\section*{Coulomb levels in $D$ dimensions and the layered-crystal exciton}

An attractive $1/r$ potential in $D$ dimensions has bound levels that follow from one radial equation. The derivation below gives these levels, counts the states in each of them, and shows which pairs of dimension and angular momentum share a radial spectrum. With $D$ as a continuous parameter, the same formula turns the distance between two exciton lines into a binding energy.

\subsection*{1. Premises and units}

An electron and a hole have the reduced mass $\mu$ and the relative coordinate $\mathbf r=(x_1,\dots,x_D)$, with $r^2=\sum_i x_i^2$. Three premises define the problem:
\begin{itemize}
\item the kinetic energy is quadratic in momentum, with one scalar mass $\mu$;
\item the relative permittivity $\varepsilon$ is a constant scalar;
\item the potential is proportional to $-1/r$ at every $D$.
\end{itemize}
The Hamiltonian of the relative motion is
\begin{equation}
H=-\frac{\hbar^2}{2\mu}\nabla_D^2-\frac{Ze^2}{4\pi\varepsilon_0\varepsilon r},\qquad Z>0 .
\label{eq:H}
\end{equation}
The energy zero is the separated pair at rest, so bound levels are sought at $E<0$. Spin is not counted. The natural length and energy are
\begin{equation}
a^*=\frac{4\pi\varepsilon_0\varepsilon\hbar^2}{\mu e^2},\qquad
\mathrm{Ry}^*=\frac{\hbar^2}{2\mu a^{*2}}=\frac{\mu e^4}{2(4\pi\varepsilon_0\varepsilon)^2\hbar^2}.
\label{eq:units}
\end{equation}
From the first definition, $e^2/(4\pi\varepsilon_0\varepsilon)=\hbar^2/(\mu a^*)=2\,\mathrm{Ry}^*a^*$. With $\rho=r/a^*$ and $E=-\kappa^2\,\mathrm{Ry}^*$, $\kappa>0$, the Schr\"odinger equation becomes
\begin{equation}
\nabla_\rho^2\psi+\left(\frac{2Z}{\rho}-\kappa^2\right)\psi=0 .
\label{eq:scaled}
\end{equation}

\subsection*{2. From $D$ coordinates to one}

First let $D$ be an integer with $D\ge 2$. Let $h_l$ be a homogeneous polynomial of degree $l$ in the scaled coordinates that satisfies $\nabla^2h_l=0$. On the unit sphere these polynomials are the spherical harmonics, which form a complete set of angular functions. It is therefore sufficient to solve for products $\psi=h_l f(\rho)$.

The product rule gives
\begin{equation}
\nabla^2(h_lf)=h_l\nabla^2f+2\nabla h_l\cdot\nabla f+f\nabla^2h_l .
\end{equation}
The last term vanishes. For a function of $\rho$ alone, $\partial_if=f'x_i/\rho$, where $x_i$ now denotes a scaled coordinate. A second differentiation and summation over $i$ give $\nabla^2f=f''+(D-1)f'/\rho$. The middle term is $2(f'/\rho)\,\mathbf x\cdot\nabla h_l$, and Euler's theorem for homogeneous functions gives $\mathbf x\cdot\nabla h_l=l\,h_l$. Together,
\begin{equation}
\nabla^2(h_lf)=h_l\left(f''+\frac{s}{\rho}f'\right),\qquad s=D+2l-1 .
\label{eq:s}
\end{equation}
Division of (\ref{eq:scaled}) by $h_l$ leaves the radial equation
\begin{equation}
f''+\frac{s}{\rho}f'+\left(\frac{2Z}{\rho}-\kappa^2\right)f=0 .
\label{eq:radial}
\end{equation}
The usual radial function is $R=\rho^lf$. Dimension and angular momentum enter (\ref{eq:radial}) through the single number $s$.

For noninteger $D>1$, equation (\ref{eq:radial}) is taken as the definition of the model. Two conditions complete it at every $D>1$:
\begin{equation}
\int_0^\infty f^2\rho^s\,d\rho<\infty,\qquad \lim_{\rho\to0}\rho^sf'=0 .
\label{eq:bc}
\end{equation}
The first is normalization: the volume element supplies $\rho^{D-1}$ and the factor $h_l^2$ supplies $\rho^{2l}$. The second excludes a point source at the origin. For $l=0$ it says that the flux of the gradient through a shrinking sphere tends to zero.

\subsection*{3. Behavior at the origin}

Near $\rho=0$, the trial form $f\sim\rho^q$ in the two leading terms of (\ref{eq:radial}) gives $q(q-1)+sq=0$, so $q=0$ or $q=1-s$. Since $D>1$ and $l\ge0$, $s>0$.

The solution with $q=0$ has a bounded derivative, so it satisfies $\rho^sf'\to0$. The solution with $q=1-s$ has $\rho^sf'\to1-s$, which differs from zero for $s\ne1$. At $s=1$ the second solution behaves as $\ln\rho$, and $\rho f'\to1$. Any admixture of the second solution thus violates (\ref{eq:bc}), and the solution with $q=0$ remains.

\subsection*{4. Behavior at infinity and quantization}

Write $f=e^{-\kappa\rho}w$. Then $f'=e^{-\kappa\rho}(w'-\kappa w)$ and $f''=e^{-\kappa\rho}(w''-2\kappa w'+\kappa^2w)$. Insertion into (\ref{eq:radial}) cancels the terms in $\kappa^2$. After multiplication by $\rho$,
\begin{equation}
\rho w''+(s-2\kappa\rho)w'+(2Z-s\kappa)w=0 .
\end{equation}
The variable $x=2\kappa\rho$ and division by $2\kappa$ turn this into Kummer's equation,
\begin{equation}
x\frac{d^2w}{dx^2}+(s-x)\frac{dw}{dx}-aw=0,\qquad a=\frac{s}{2}-\frac{Z}{\kappa}.
\label{eq:kummer}
\end{equation}
Insert $w=\sum_jc_jx^j$ with $c_0=1$. The coefficient of $x^j$ gives
\begin{equation}
c_{j+1}=\frac{j+a}{(j+1)(j+s)}\,c_j ,\qquad j=0,1,2,\dots
\label{eq:rec}
\end{equation}
The denominator cannot vanish because $s>0$. The series defines Kummer's function $M(a,s,x)$.

If no coefficient vanishes, the standard asymptotic form is
\begin{equation}
M(a,s,x)\sim\frac{\Gamma(s)}{\Gamma(a)}\,e^x x^{a-s},\qquad x\to\infty .
\label{eq:asym}
\end{equation}
Then $f=e^{-x/2}w$ grows as $e^{x/2}x^{a-s}$ and cannot be normalized. A bound state therefore requires the series to stop. By (\ref{eq:rec}) this happens when $a=-n_r$ with $n_r=0,1,2,\dots$; then $w$ is a polynomial of degree $n_r$, and $f$ satisfies both conditions in (\ref{eq:bc}). The result is
\begin{equation}
\frac{Z}{\kappa}=n_r+\frac{s}{2}=n_r+l+\frac{D-1}{2}.
\label{eq:quant}
\end{equation}
Define the principal quantum number $n=n_r+l+1$. The right side equals $n+(D-3)/2$, and $E=-\kappa^2\,\mathrm{Ry}^*$ gives
\begin{equation}
E_n=-\frac{Z^2\,\mathrm{Ry}^*}{\left(n+\frac{D-3}{2}\right)^2},\qquad n=1,2,3,\dots
\label{eq:E}
\end{equation}
The denominator is positive because $n\ge1$ and $D>1$. Up to normalization, the radial function is
\begin{equation}
R=\rho^l e^{-\kappa\rho}L_{n_r}^{(D+2l-2)}(2\kappa\rho),
\label{eq:R}
\end{equation}
where $L$ is the associated Laguerre polynomial, the polynomial solution of (\ref{eq:kummer}).

At $D=3$ the levels are $-Z^2\mathrm{Ry}^*/n^2$. At $D=2$ they are $-Z^2\mathrm{Ry}^*/(n-\frac12)^2$, so the ground level is four times as deep.

\subsection*{5. Number of states in a level}

Return to integer $D\ge2$. At fixed $n$, the values $l=0,1,\dots,n-1$ have the same energy, because each of them leaves a nonnegative $n_r=n-l-1$. Different $n$ have different energies, since the denominator of (\ref{eq:E}) increases with $n$. The degeneracy is therefore the number of independent harmonics, summed over these $l$.

A homogeneous polynomial of degree $l$ in $D$ variables has
\begin{equation}
P_l=\binom{l+D-1}{D-1}
\end{equation}
independent coefficients, one for each way to distribute $l$ powers over $D$ variables. Set $P_{-1}=P_{-2}=0$. The Laplacian maps the polynomials of degree $l$ onto those of degree $l-2$, by the Fischer decomposition theorem. The harmonic ones are its kernel, whose dimension is $P_l-P_{l-2}$. The sum telescopes:
\begin{equation}
g_n=\sum_{l=0}^{n-1}(P_l-P_{l-2})=P_{n-1}+P_{n-2}.
\end{equation}
For $n\ge2$, write both binomials with a common factor:
\begin{equation}
P_{n-1}+P_{n-2}=\frac{(n+D-3)!}{(n-1)!\,(D-1)!}\,\bigl[(n+D-2)+(n-1)\bigr].
\end{equation}
Hence
\begin{equation}
g_n=\frac{(2n+D-3)\,(n+D-3)!}{(n-1)!\,(D-1)!}.
\label{eq:g}
\end{equation}
At $n=1$ this gives $(D-1)(D-2)!/(D-1)!=1$, in agreement with $P_0=1$. For $D=3$ it gives $n^2$, and for $D=2$ it gives $2n-1$.

\subsection*{6. Pairs with the same radial spectrum}

Replace $(D,l)$ by $(D-2,l+1)$, with $D>3$ so that both dimensions exceed one. Then
\begin{equation}
s'=(D-2)+2(l+1)-1=D+2l-1=s .
\end{equation}
Equation (\ref{eq:radial}) and its conditions (\ref{eq:bc}) are unchanged, so the two radial problems have the same energies at each $n_r$. The principal quantum number shifts to $n'=n+1$, because $l$ has risen by one at fixed $n_r$.

The function $f$ is also the same, so $R'=\rho R$. The radial probability densities agree:
\begin{equation}
R'^2\rho^{D-3}=R^2\rho^{D-1}.
\end{equation}
This equality concerns radial problems at fixed angular momentum. The degeneracy of a complete level still depends on $D$ through (\ref{eq:g}).

\subsection*{7. A line separation that gives the dimension}

Now let $Z=1$ and let $D>1$ be continuous. The exciton model has one further premise: anisotropy enters through $D$ alone, while $\mu$ and $\varepsilon$ remain scalars. The $1s$ and $2s$ states have $l=0$ and $n=1,2$, with energies
\begin{equation}
E_{1s}=-\frac{4\,\mathrm{Ry}^*}{(D-1)^2},\qquad
E_{2s}=-\frac{4\,\mathrm{Ry}^*}{(D+1)^2}.
\label{eq:two}
\end{equation}
Since $(D+1)^2-(D-1)^2=4D$, their separation is
\begin{equation}
\Delta_{12}=E_{2s}-E_{1s}=\frac{16D\,\mathrm{Ry}^*}{(D^2-1)^2}.
\label{eq:gap}
\end{equation}
At fixed $\mathrm{Ry}^*$ its logarithmic derivative is
\begin{equation}
\frac{d\ln\Delta_{12}}{dD}=\frac1D-\frac{4D}{D^2-1}=-\frac{3D^2+1}{D(D^2-1)}<0 .
\label{eq:slope}
\end{equation}
The separation falls steadily from infinity, as $D\to1$, to zero, as $D\to\infty$. Each positive $\Delta_{12}$, together with a known $\mathrm{Ry}^*$, therefore fixes one value of $D$.

The binding energy $B=-E_{1s}$ then follows from (\ref{eq:two}) and (\ref{eq:gap}):
\begin{equation}
B=\frac{(D+1)^2}{4D}\,\Delta_{12}.
\label{eq:B}
\end{equation}
The prefactor increases with $D$ for $D>1$ and equals $4/3$ at $D=3$. For $D<3$, the three-dimensional conversion $B=\frac43\Delta_{12}$ thus gives too large a binding energy within this model.

A third line supplies a check that does not need $\mathrm{Ry}^*$. With $E_{3s}=-4\,\mathrm{Ry}^*/(D+3)^2$,
\begin{equation}
\frac{\Delta_{23}}{\Delta_{12}}=\frac{E_{3s}-E_{2s}}{E_{2s}-E_{1s}}=\frac{(D+2)(D-1)^2}{D(D+3)^2}.
\label{eq:ratio}
\end{equation}

A small change $\delta\Delta_{12}$ at fixed $\mathrm{Ry}^*$ propagates, to first order, as
\begin{equation}
\delta D=-\frac{D(D^2-1)}{3D^2+1}\frac{\delta\Delta_{12}}{\Delta_{12}},\qquad
\frac{\delta B}{B}=\frac{2D(D+1)}{3D^2+1}\frac{\delta\Delta_{12}}{\Delta_{12}}.
\label{eq:err}
\end{equation}
The first relation inverts (\ref{eq:slope}). The second follows from $\delta B/B=-2\,\delta D/(D-1)$.

\subsection*{8. Numerical illustration: a model exciton for layered GaSe}

Consider a model exciton for layered GaSe with an assumed reduced mass of 0.15 electron masses and an assumed relative permittivity of 9. The $1s$ and $2s$ lines have a made-up separation of 25 meV. The results belong to this model and are not material data for GaSe.

\textbf{Step 1: units.} Equation (\ref{eq:units}) gives $\mathrm{Ry}^*=$ 25.2 meV and $a^*=$ 3.18 nm.

\textbf{Step 2: dimension.} The scaled separation is $\Delta_{12}/\mathrm{Ry}^*=$ 0.992. Equation (\ref{eq:gap}) gives $32/9$ at $D=2$ and $3/4$ at $D=3$. The scaled separation lies between these values, so the root lies between two and three dimensions. Bisection of (\ref{eq:gap}) on this interval gives $D=$ 2.77.

\textbf{Step 3: binding energy.} Equation (\ref{eq:B}) gives $B=$ 32.1 meV. The three-dimensional conversion of the same separation would give 33.3 meV, which is too large by 1.3 meV in this model.

The three-dimensional conversion lies above the binding energy for $D<3$, and its excess grows as $D$ falls from 3 to 2. The figure shows both energies and the separation $\Delta_{12}$ against $D$, with $\mathrm{Ry}^*$ held at 25.2 meV. The separation curve crosses the given 25 meV at $D=$ 2.77, and the binding energy is read from its curve at the same $D$.

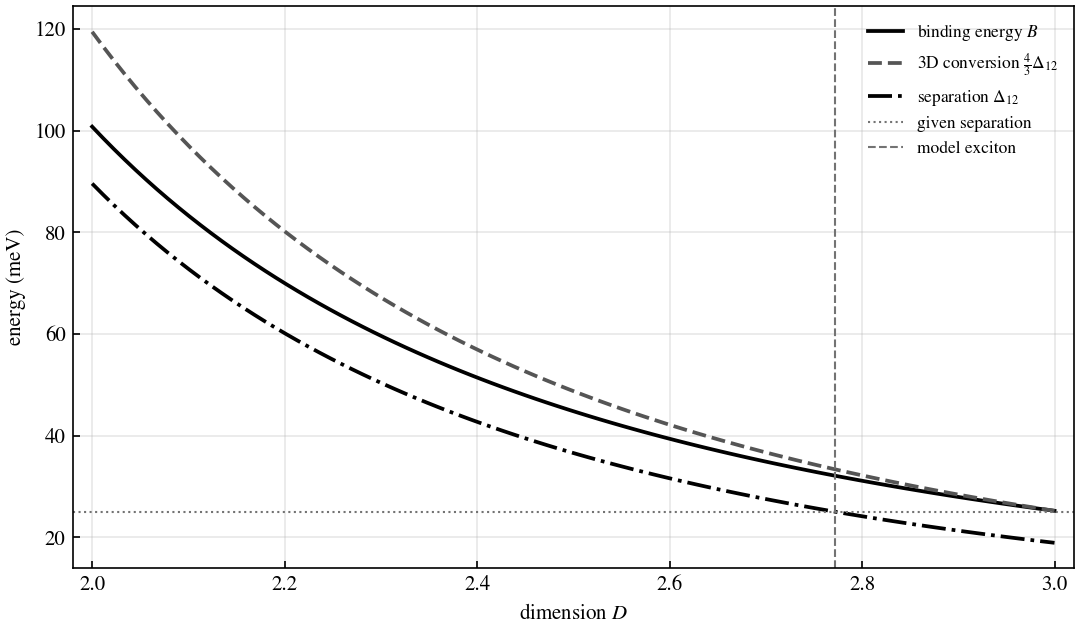

\textbf{Step 4: uncertainty.} A made-up reading uncertainty of 0.5 meV in the separation changes $D$ by 0.015 and $B$ by 0.56 meV in magnitude, by (\ref{eq:err}) at fixed $\mathrm{Ry}^*$.

\textbf{Step 5: third line.} Equation (\ref{eq:ratio}) places the $3s$ line 4.06 meV above the $2s$ line. A reading of this second separation tests the value of $D$ without a further parameter.